Self-diffusion from colour conductivity: what changes the colour current?

On H = H₀ − FΣcᵢxᵢ. Take an even number N of identical classical molecules of mass m in a periodic volume V, with n = N/V and β = 1/(kT), where k is Boltzmann's constant. The x components of the position, velocity and momentum of molecule i are xᵢ, vᵢ and pᵢ. Its colour cᵢ = (−1)ⁱ is a label through which a constant field F, switched on at t = 0, exerts the force cᵢF. The interactions in H₀ are translation invariant and blind to colour. Since Σcᵢ = 0, the total momentum keeps its initial value, taken as zero. The colour current is J = (1/V)Σcᵢvᵢ.

On the limit t → ∞. The field supplies the power FVJ, so a steady current needs heat removal. We assume a colour-blind thermostat that conserves momentum, acts on velocities relative to the centre of mass, and leaves the distribution f₀ ∝ exp(−βH₀) stationary. Averages ⟨…⟩₀ refer to this field-free dynamics. The self-diffusion coefficient is

D = ∫₀^∞ C(t) dt, with C(t) = ⟨v₁(t)v₁(0)⟩₀.

We assume that the integral converges and that the steady response at small F is the long-time limit of the first-order response.

On the factor (N − 1)/N. To first order, the field adds the source −FΣcᵢ∂f₀/∂pᵢ = βFf₀Σcᵢvᵢ to the evolution equation of the distribution. Propagating it with the field-free dynamics gives

⟨vᵢ(t)⟩ = βF Σⱼ cⱼ ∫₀ᵗ ⟨vᵢ(s)vⱼ(0)⟩₀ ds. (1)

Colour blindness makes all correlations with j ≠ i equal to one function X(s). Multiplying Σⱼvⱼ(0) = 0 by vᵢ(s) and averaging gives C + (N − 1)X = 0. The colours of the other molecules add up to −cᵢ, so the weighted sum of correlations in (1) is cᵢ(C − X) = cᵢCN/(N − 1). In the steady state

⟨vᵢ⟩ = cᵢu, with u = [N/(N − 1)] βFD. (2)

Because cᵢ² = 1, the current is ⟨J⟩ = nu, and

D = [(N − 1)/N] lim(F→0) lim(t→∞) ⟨J⟩/(βnF). (3)

The question. Consider a model of a wafer rinse liquid at T = 298 K, with m = 18 amu and the assumed values D = 2.3 × 10⁻⁹ m²/s and n = 3.3 × 10²⁸ m⁻³. For N = 256 and F = 5 meV/nm, equation (2) gives a drift u = 0.450 m/s and a current ⟨J⟩ = 1.48 × 10²⁸ m⁻² s⁻¹. The power per molecule is Fu = 2.25 meV/ns. How does this model respond when one condition at a time is changed? All drifts and currents below are of first order in F.

Change 1: the field is reversed and doubled.

Reasoning. Reversing F is the same as exchanging the two colours, which leaves H₀ unchanged and reverses J. The current is therefore odd in F and the power is even. D is a field-free average and stays fixed.

Calculation. By (2), the drift and the current are multiplied by −2, giving u = −0.899 m/s. The power grows fourfold, to 8.99 meV/ns per molecule. The quotient in (3) is unchanged.

Change 2: the liquid is warmed to 323 K at fixed density.

Reasoning. Let D ∝ exp(−E/kT), with an assumed activation energy E = 0.2 eV. Warming then raises D but lowers the factor β in (2). Since u ∝ D/T,

d ln u/d ln T = E/(kT) − 1,

and the current rises wherever E exceeds kT. Here E/(kT) is 7.79 at the start and 7.19 at the end, so we predict a rise.

Calculation. D is multiplied by 1.83 and β by 0.923. The drift and the current grow by the factor 1.69, giving u = 0.758 m/s.

Change 3: the molecules are made heavier.

Reasoning. Multiply all masses by λ > 1 at a fixed potential, and the thermostat's time constants by √λ. The distribution of configurations is unchanged, and the molecules follow the same paths more slowly. D and the current should fall.

Calculation. If x(t) solves the original field-free equations, x(t/√λ) solves the new ones with the same kinetic energy. Thus C(t) becomes C(t/√λ)/λ, whose integral is D/√λ. For a mass of 20 amu, λ = 1.11. Both D and the current fall by 5.13 %, giving u = 0.427 m/s.

Change 4: the sample shrinks to 16 molecules, with n and D held fixed.

Reasoning. The motion of one molecule is balanced by the recoil of the other N − 1, whose net colour is opposite to its own. The recoil therefore adds to the colour current, and adds more when fewer molecules share it. The current should rise.

Calculation. The factor N/(N − 1) goes from 1.0039 to 1.0667, so the current rises by 6.25 %. Omitting (N − 1)/N from (3) would overestimate D by the fraction 1/(N − 1), which is 0.392 % in the large sample and 6.67 % in the small one.

Change 5: a quarter of the molecules get colour +1 and the rest −1/3.

Reasoning. The colours still add up to zero, so the derivation of (2) stands. The positive molecules keep their drift, while the others move backwards more slowly and also count for less in J. The current should fall.

Calculation. From (2), ⟨J⟩ = (u/V)Σcᵢ². The mean of cᵢ² is 1/4 + (3/4)(1/9) = 1/3, so the current falls to a third, 4.95 × 10²⁷ m⁻² s⁻¹. D is unchanged, and (3) recovers it once n is replaced by Σcᵢ²/V.

Change 6: the total momentum is drawn from the canonical distribution.

Reasoning. Every velocity acquires the same centre-of-mass part w, which is conserved and independent of the relative motion. It cancels between the colours, but each molecule retains it. The current should stay fixed while the integral of C grows.

Calculation. J changes by wΣcᵢ/V = 0. By equipartition, C(t) gains the constant ⟨w²⟩ = kT/(Nm). Its integral up to time t gains kTt/(Nm), which grows without bound and equals the original D at t = NmD/(kT) = 4.28 ps. Equation (3) continues to give the diffusion coefficient in the centre-of-mass frame.

Change 7: the dynamics distinguishes the colours.

Reasoning. Replace the interactions and the thermostat by an assumed pair friction,

dvᵢ/dt = −(1/N) Σⱼ gᵢⱼ(vᵢ − vⱼ) + cᵢF/m + noise.

Here gᵢⱼ = γ for like colours and κγ for unlike colours, and the white noise conserves momentum and keeps the Maxwell distribution stationary. In the colour flow, like molecules drift together, so the friction on that flow comes from unlike pairs. A diffusing molecule rubs against both kinds. Raising κ above 1 should therefore lower u by a larger fraction than D, and (3) should underestimate D.

Calculation. The velocity pattern vᵢ ∝ cᵢ decays at the rate κγ. The N − 2 independent patterns that sum to zero within each colour decay at the rate (1 + κ)γ/2. Each of these N − 1 modes, taken orthonormal, has variance kT/m and contributes kT/m divided by its rate to ND. Hence

u = F/(mκγ), D = [kT/(Nmγ)] [1/κ + 2(N − 2)/(1 + κ)].

At κ = 1 these expressions satisfy (3), and the reference value of D fixes γ = 5.96 × 10¹³ s⁻¹. With this γ and an assumed κ = 2, the drift halves to 0.225 m/s, while D falls by 33.4 % to 1.53 × 10⁻⁹ m²/s. The right side of (3) gives 1.15 × 10⁻⁹ m²/s, which is 24.9 % below the self-diffusion coefficient of this colour-sensitive model.

The right side of (3) meets the true D only at κ = 1, where the dynamics is colour blind, and lies above it for κ < 1 and below it for κ > 1. Both are plotted against κ for the pair-friction model, with N = 256, T = 298 K, m = 18 amu and γ = 5.96 × 10¹³ s⁻¹ held fixed. The estimate from the current falls as 1/κ, while D falls more slowly, nearly as 1/(1 + κ), because a diffusing molecule also rubs against its own colour.

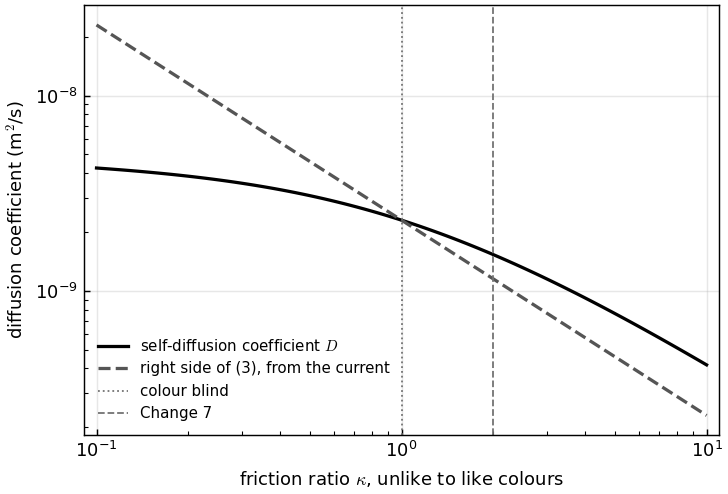

